## Damping of a cavity mode in phase space

### Premises and conventions

A single mode has annihilation operator $a$ with $[a,a^\dagger]=1$ and angular frequency $\omega$. It loses energy at rate $\kappa$ to a stationary, memoryless bath of mean occupation $\bar n$. The premise of the derivation is the master equation

$$
\dot\rho=-i\omega[a^\dagger a,\rho]+\kappa(\bar n+1)\,\mathcal D[a]\rho+\kappa\bar n\,\mathcal D[a^\dagger]\rho,\qquad \mathcal D[L]\rho=L\rho L^\dagger-\tfrac12\{L^\dagger L,\rho\}. \tag{1}
$$

The displacement operator is $D(\xi)=e^{\xi a^\dagger-\xi^*a}$. For a real ordering parameter $s\le1$, the characteristic function and the quasiprobability are

$$
\chi_s(\xi)=e^{s|\xi|^2/2}\,\mathrm{Tr}[\rho D(\xi)],\qquad W_s(\alpha)=\frac1{\pi^2}\int d^2\xi\;\chi_s(\xi)\,e^{\alpha\xi^*-\alpha^*\xi}, \tag{2}
$$

with $d^2\xi=d(\mathrm{Re}\,\xi)\,d(\mathrm{Im}\,\xi)$. The inverse transform is $\chi_s(\xi)=\int d^2\alpha\,W_s(\alpha)e^{\xi\alpha^*-\xi^*\alpha}$. Since $\chi_s(0)=\mathrm{Tr}\,\rho=1$, $W_s$ integrates to one. The value $s=1$ belongs to normal order, $s=0$ gives the Wigner function $W_0$, and $s=-1$ gives the Husimi function.

The states considered have Fock matrix elements that fall faster than every power of their indices, at the initial time and during the evolution. The traces below then converge. For $s\le0$, $\chi_s$ is smooth and falls, with its derivatives, faster than every power of $|\xi|$, so integrations by parts leave no boundary terms. For $0<s\le1$ the equations for $\chi_s$ hold as well, and those for $W_s$ hold whenever $\chi_s$ has the same decay.

### Equation of motion of the characteristic function

The Baker–Campbell–Hausdorff formula for a commutator that is a number gives

$$
E(\xi)\equiv e^{\xi a^\dagger}e^{-\xi^*a}=e^{|\xi|^2/2}D(\xi),\qquad \chi_1(\xi)=\mathrm{Tr}[\rho E(\xi)].
$$

With $\xi$ and $\xi^*$ treated as independent variables, differentiation gives

$$
\partial_\xi E=a^\dagger E,\qquad \partial_{\xi^*}E=-Ea .
$$

Moving $a$ through $e^{\xi a^\dagger}$, and $a^\dagger$ through $e^{-\xi^*a}$, gives

$$
aE=Ea+\xi E,\qquad Ea^\dagger=a^\dagger E-\xi^*E .
$$

By cyclicity of the trace, $\partial_t\chi_1=\mathrm{Tr}[\rho\,\mathcal L^\dagger E]$, where

$$
\mathcal L^\dagger E=i\omega[a^\dagger a,E]+\kappa(\bar n+1)\big(a^\dagger Ea-\tfrac12\{a^\dagger a,E\}\big)+\kappa\bar n\big(aEa^\dagger-\tfrac12\{aa^\dagger,E\}\big).
$$

Each of the three parts is reduced to derivatives of $E$.

**Rotation.** Exchanging $a$ with $E$ in the first term and $a^\dagger$ with $E$ in the second,

$$
[a^\dagger a,E]=a^\dagger(Ea+\xi E)-(a^\dagger E-\xi^*E)a=\xi a^\dagger E+\xi^*Ea=(\xi\partial_\xi-\xi^*\partial_{\xi^*})E .
$$

**Emission into the bath.** The same exchanges turn the anticommutator into $2a^\dagger Ea+\xi a^\dagger E-\xi^*Ea$, so

$$
a^\dagger Ea-\tfrac12\{a^\dagger a,E\}=-\tfrac12\xi a^\dagger E+\tfrac12\xi^*Ea=-\tfrac12(\xi\partial_\xi+\xi^*\partial_{\xi^*})E .
$$

**Absorption from the bath.** The expression is half the sum of two commutator terms:

$$
\begin{aligned}
aEa^\dagger-\tfrac12\{aa^\dagger,E\}&=\tfrac12\big(a[E,a^\dagger]+[a,E]a^\dagger\big)=\tfrac12\big(-\xi^*aE+\xi Ea^\dagger\big)\\
&=\tfrac12(\xi\partial_\xi+\xi^*\partial_{\xi^*})E-|\xi|^2E .
\end{aligned}
$$

In the sum, the first-derivative terms proportional to $\bar n$ cancel. What remains is

$$
\partial_t\chi_1=\Big[-\big(\tfrac\kappa2-i\omega\big)\xi\partial_\xi-\big(\tfrac\kappa2+i\omega\big)\xi^*\partial_{\xi^*}-\kappa\bar n|\xi|^2\Big]\chi_1 .
$$

To change the ordering, insert $\chi_1=e^{(1-s)|\xi|^2/2}\chi_s$. The operator $\xi\partial_\xi-\xi^*\partial_{\xi^*}$ gives zero on a function of $|\xi|^2$, so the rotation is unchanged. The operator $\xi\partial_\xi+\xi^*\partial_{\xi^*}$ acting on the exponential produces the factor $(1-s)|\xi|^2$, which is multiplied by $-\kappa/2$. Hence

$$
\partial_t\chi_s=\Big[-\big(\tfrac\kappa2-i\omega\big)\xi\partial_\xi-\big(\tfrac\kappa2+i\omega\big)\xi^*\partial_{\xi^*}-\kappa N_s|\xi|^2\Big]\chi_s,\qquad N_s=\bar n+\frac{1-s}2 . \tag{3}
$$

### The Fokker–Planck equation

Let $K=e^{\alpha\xi^*-\alpha^*\xi}$ be the kernel of the transform (2). It obeys

$$
\partial_{\xi^*}K=\alpha K,\quad \partial_\xi K=-\alpha^*K,\quad \partial_\alpha K=\xi^*K,\quad \partial_{\alpha^*}K=-\xi K .
$$

Integration by parts gives

$$
\frac1{\pi^2}\int d^2\xi\,(-\xi^*\partial_{\xi^*}\chi_s)K=\frac1{\pi^2}\int d^2\xi\,\chi_s(1+\alpha\xi^*)K=W_s+\alpha\,\partial_\alpha W_s=\partial_\alpha(\alpha W_s).
$$

In the same way, $-\xi\partial_\xi\chi_s$ transforms into $\partial_{\alpha^*}(\alpha^*W_s)$. Because $\partial_\alpha\partial_{\alpha^*}K=-|\xi|^2K$, the term $-|\xi|^2\chi_s$ transforms into $\partial_\alpha\partial_{\alpha^*}W_s$. Equation (3) becomes

$$
\boxed{\;\partial_tW_s=\Big[\big(\tfrac\kappa2+i\omega\big)\partial_\alpha\alpha+\big(\tfrac\kappa2-i\omega\big)\partial_{\alpha^*}\alpha^*+\kappa\Big(\bar n+\frac{1-s}2\Big)\partial_\alpha\partial_{\alpha^*}\Big]W_s\;} \tag{4}
$$

The derivatives in the first two terms act on everything to their right. The drift is the same for all orderings, while the diffusion coefficient depends on $s$. For the Wigner function at $\bar n=0$ it is $\kappa/2$.

### Solution by an Ornstein–Uhlenbeck kernel

Equation (3) is of first order and is solved along its characteristics. Fix a complex number $v$ and follow $\xi(t)=v\,e^{(\kappa/2-i\omega)t}$. Along this curve the derivative terms of (3) combine with $\partial_t$ into a total derivative:

$$
\frac{d}{dt}\chi_s(\xi(t),t)=-\kappa N_s|v|^2e^{\kappa t}\,\chi_s(\xi(t),t).
$$

Integration from $0$ to $t$ gives $\chi_s(\xi(t),t)=\chi_s(v,0)\exp[-N_s|v|^2(e^{\kappa t}-1)]$. Define

$$
\eta=e^{-\kappa t},\qquad \mu=\sqrt\eta\,e^{-i\omega t}.
$$

Then $v=\mu^*\xi$ and $|v|^2=\eta|\xi|^2$, so that

$$
\chi_s(\xi,t)=\chi_s(\mu^*\xi,0)\,e^{-N_s(1-\eta)|\xi|^2}. \tag{5}
$$

The transform back to phase space uses the Gaussian integral, valid for real $g>0$ and complex $b,c$,

$$
\int d^2\xi\;e^{-g|\xi|^2+b\xi+c\xi^*}=\frac\pi g\,e^{bc/g}. \tag{6}
$$

By (6), a normalized Gaussian of the form $e^{-|\alpha-\mu\beta|^2/\sigma}/(\pi\sigma)$ has the characteristic function $e^{\xi\mu^*\beta^*-\xi^*\mu\beta}e^{-\sigma|\xi|^2}$. Weighting it with $W_s(\beta,0)$ and integrating over $\beta$ reproduces (5) if $\sigma=N_s(1-\eta)$. For $t>0$ and $s\le0$, where $N_s>0$, the solution is therefore

$$
W_s(\alpha,t)=\int d^2\beta\;\frac{1}{\pi N_s(1-\eta)}\exp\!\Big[-\frac{|\alpha-\mu\beta|^2}{N_s(1-\eta)}\Big]W_s(\beta,0). \tag{7}
$$

The initial distribution is contracted by $\sqrt\eta$, rotated by $-\omega t$, and smoothed.

### When Wigner negativity must vanish

Damping of the Wigner function can be read as a change of ordering of the initial state. Set $s=0$ in (5) and write $u=\mu^*\xi$, so that $|\xi|^2=|u|^2/\eta$:

$$
\chi_0(\xi,t)=\chi_0(u,0)\exp\!\Big[-\Big(\bar n+\tfrac12\Big)\frac{1-\eta}\eta|u|^2\Big]=\chi_{s'}(u,0),\qquad s'=-(2\bar n+1)\frac{1-\eta}\eta .
$$

In the transform (2), the substitution $\xi=u/\mu^*$ has $d^2\xi=d^2u/\eta$ and changes the exponent to $(\alpha/\mu)u^*-(\alpha/\mu)^*u$. Thus

$$
W_0(\alpha,t)=\frac1\eta\,W_{s'}\!\Big(\frac\alpha\mu,0\Big). \tag{8}
$$

The function at $s=-1$ is nonnegative. To show this, write $e^{-|\xi|^2/2}D(\xi)=e^{-\xi^*a}e^{\xi a^\dagger}$ and insert the coherent-state resolution of the identity, $\pi^{-1}\int d^2\beta\,|\beta\rangle\langle\beta|=1$, between the exponentials:

$$
\chi_{-1}(\xi)=\int d^2\beta\;\frac{\langle\beta|\rho|\beta\rangle}\pi\,e^{\xi\beta^*-\xi^*\beta}\quad\Longrightarrow\quad W_{-1}(\beta)=\frac{\langle\beta|\rho|\beta\rangle}\pi\ge0 .
$$

For $s'<-1$, the relation $\chi_{s'}=\chi_{-1}e^{-(-1-s')|\xi|^2/2}$ makes $W_{s'}$ a convolution of $W_{-1}$ with a positive Gaussian. It too is nonnegative. Consequently $W_0(\alpha,t)\ge0$ for every initial state in the stated class once $s'\le-1$. This condition reads $(2\bar n+1)(1-\eta)\ge\eta$, or

$$
\boxed{\;\eta\le\eta_c=\frac{2\bar n+1}{2\bar n+2},\qquad t\ge t_c=\frac1\kappa\ln\frac{2\bar n+2}{2\bar n+1}\;} \tag{9}
$$

At $\bar n=0$ this is $\eta\le\tfrac12$, or $t\ge\ln2/\kappa$. Since $\eta$ decreases with time, the negativity does not return.

### A damped cat state

Take the even superposition of coherent states

$$
|\psi\rangle=\frac{|\alpha_0\rangle+|{-\alpha_0}\rangle}{\sqrt{\mathcal N}},\qquad \mathcal N=2\big(1+e^{-2|\alpha_0|^2}\big),\qquad \alpha_0\ne0 .
$$

The normalization follows from $\langle-\alpha_0|\alpha_0\rangle=e^{-2|\alpha_0|^2}$. Acting with $a$ gives $\alpha_0(|\alpha_0\rangle-|{-\alpha_0}\rangle)/\sqrt{\mathcal N}$, whose squared norm is the mean photon number

$$
\langle a^\dagger a\rangle=|\alpha_0|^2\,\frac{1-e^{-2|\alpha_0|^2}}{1+e^{-2|\alpha_0|^2}}=|\alpha_0|^2\tanh|\alpha_0|^2 .
$$

**Decay of the coherence.** Let $\bar n=0$. By linearity it suffices to evolve an operator $|\beta\rangle\langle\gamma|$. Its normally ordered characteristic function is $\langle\gamma|\beta\rangle e^{\xi\gamma^*-\xi^*\beta}$. For $s=1$ one has $N_1=0$, and (5) replaces $\xi$ by $\mu^*\xi$, which gives $\langle\gamma|\beta\rangle e^{\xi(\mu\gamma)^*-\xi^*\mu\beta}$. This is the characteristic function of $|\mu\beta\rangle\langle\mu\gamma|$ apart from a factor. Since the characteristic function determines a trace-class operator,

$$
|\beta\rangle\langle\gamma|\;\longrightarrow\;\frac{\langle\gamma|\beta\rangle}{\langle\mu\gamma|\mu\beta\rangle}\,|\mu\beta\rangle\langle\mu\gamma| .
$$

With $\langle\gamma|\beta\rangle=\exp(-\tfrac12|\beta|^2-\tfrac12|\gamma|^2+\gamma^*\beta)$, the factor is one for $\beta=\gamma$. For the cross terms $\beta=-\gamma=\pm\alpha_0$ it is

$$
\boxed{\;C(t)=e^{-2|\alpha_0|^2(1-\eta)}\;} \tag{10}
$$

The logarithmic decay rate is $-\dot C/C=2|\alpha_0|^2\kappa\eta$, which starts at $2|\alpha_0|^2\kappa$. If $2|\alpha_0|^2>1$, the coherence reaches $1/e$ when $1-\eta=1/(2|\alpha_0|^2)$, at the time

$$
t_d=-\frac1\kappa\ln\!\Big(1-\frac1{2|\alpha_0|^2}\Big). \tag{11}
$$

**Wigner function.** For $|\beta\rangle\langle\gamma|$ the symmetrically ordered characteristic function is $\langle\gamma|\beta\rangle e^{\xi\gamma^*-\xi^*\beta-|\xi|^2/2}$. Formula (6) with $g=\tfrac12$ gives its transform,

$$
\frac2\pi\langle\gamma|\beta\rangle\,e^{-2(\alpha^*-\gamma^*)(\alpha-\beta)} .
$$

Put $b=\mu\alpha_0$. The diagonal terms are Gaussians at $\pm b$. For $\beta=-\gamma=b$ the overlap $e^{-2|b|^2}$ cancels the factor $e^{2|b|^2}$ from the exponent, leaving $e^{-2|\alpha|^2+4i\,\mathrm{Im}(\alpha^*b)}$. Adding the conjugate term and the factor (10),

$$
W_0(\alpha,t)=\frac2{\pi\mathcal N}\Big[e^{-2|\alpha-b|^2}+e^{-2|\alpha+b|^2}+2C\,e^{-2|\alpha|^2}\cos\!\big(4\,\mathrm{Im}(\alpha^*b)\big)\Big]. \tag{12}
$$

**The threshold is reached.** On the line through the origin perpendicular to $b$, put $\alpha=iy\,b/|b|$ with real $y$. Then $|\alpha\mp b|^2=y^2+|b|^2$ and $\mathrm{Im}(\alpha^*b)=-y|b|$, so

$$
W_0=\frac4{\pi\mathcal N}e^{-2y^2}\Big[e^{-2\eta|\alpha_0|^2}+e^{-2(1-\eta)|\alpha_0|^2}\cos(4y|b|)\Big].
$$

At $y_1=\pi/(4|b|)$ the cosine is $-1$. With $|b|^2=\eta|\alpha_0|^2$, the value there is

$$
w(\eta)=-\frac4{\pi\mathcal N}\,e^{-\pi^2/(8\eta|\alpha_0|^2)}\Big[e^{-2(1-\eta)|\alpha_0|^2}-e^{-2\eta|\alpha_0|^2}\Big]. \tag{13}
$$

It is negative precisely when $1-\eta<\eta$, that is, for $\eta>\tfrac12$. A cat of any nonzero amplitude therefore keeps some negativity until the bound (9) is met. At $\eta=\tfrac12$, equation (8) has $s'=-1$, and the Wigner function is the rescaled Husimi function of the initial cat.

The bound is also reached at $\bar n>0$. If $\eta>\eta_c$, then $-1<s'\le0$. The same $s'$ arises at $\bar n=0$ for $\eta_0=1/(1-s')>\tfrac12$, where (13) shows that $W_{s'}$ of the initial cat takes negative values. Equation (8) carries them over to the thermal case.

### Numerical illustration: a cat in an aluminium cavity

Consider a model mode of a three-dimensional aluminium cavity with a given energy lifetime $1/\kappa=$ 1 ms. The bath occupation is assumed to be $\bar n=$ 0. The initial state is an even cat with $|\alpha_0|^2=$ 10, whose mean photon number is 10.0. In this model the cavity enters the results below through $\kappa$ alone, because $\omega$ rotates the pattern without changing $C$ or $w$.

Equation (11) gives a coherence time $t_d=$ 0.0513 ms. Equation (9) gives the end of negativity at $t_c=$ 0.693 ms, which is 13.5 times as long. At $t_c$ the coherence factor has fallen to $e^{-|\alpha_0|^2}=$ 4.54 × 10⁻⁵.

The table follows $C$ from (10) and the Wigner function $w$ from (13) at the moving point $y_1$.

| $t$ (ms) | $\eta$ | $C$ | $w$ |
|---|---|---|---|
| 0 | 1 | 1 | −0.563 |
| 0.05 | 0.951 | 0.377 | −0.211 |
| 0.1 | 0.905 | 0.149 | −0.0828 |
| 0.6 | 0.549 | 1.21 × 10⁻⁴ | −5.26 × 10⁻⁵ |
| 0.8 | 0.449 | 1.65 × 10⁻⁵ | 5.25 × 10⁻⁵ |

The value at 0.6 ms is still negative, since $\eta>\tfrac12$. At 0.8 ms the value is positive, and by (9) the Wigner function is then nonnegative in the whole phase plane. The two times answer different questions: $t_d$ measures the decay of the interference term and shortens with growing $|\alpha_0|^2$, whereas $t_c$ marks the disappearance of the last negative values and does not depend on the amplitude.

The magnitude $|w|$ dips to zero at the same time $t_c$ for all three values of $|\alpha_0|^2$, although a larger cat loses most of its negativity much earlier. The curves show (13) on a logarithmic scale against time, with $1/\kappa=$ 1 ms and $\bar n=$ 0 held fixed; $w$ is negative before $t_c$ and positive after it.

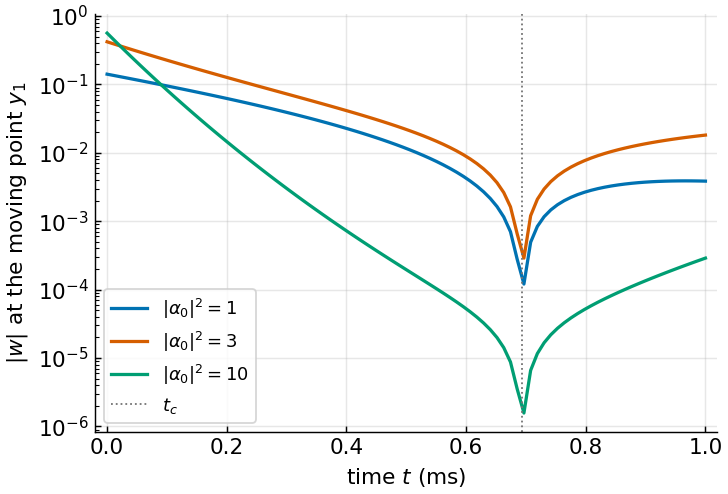

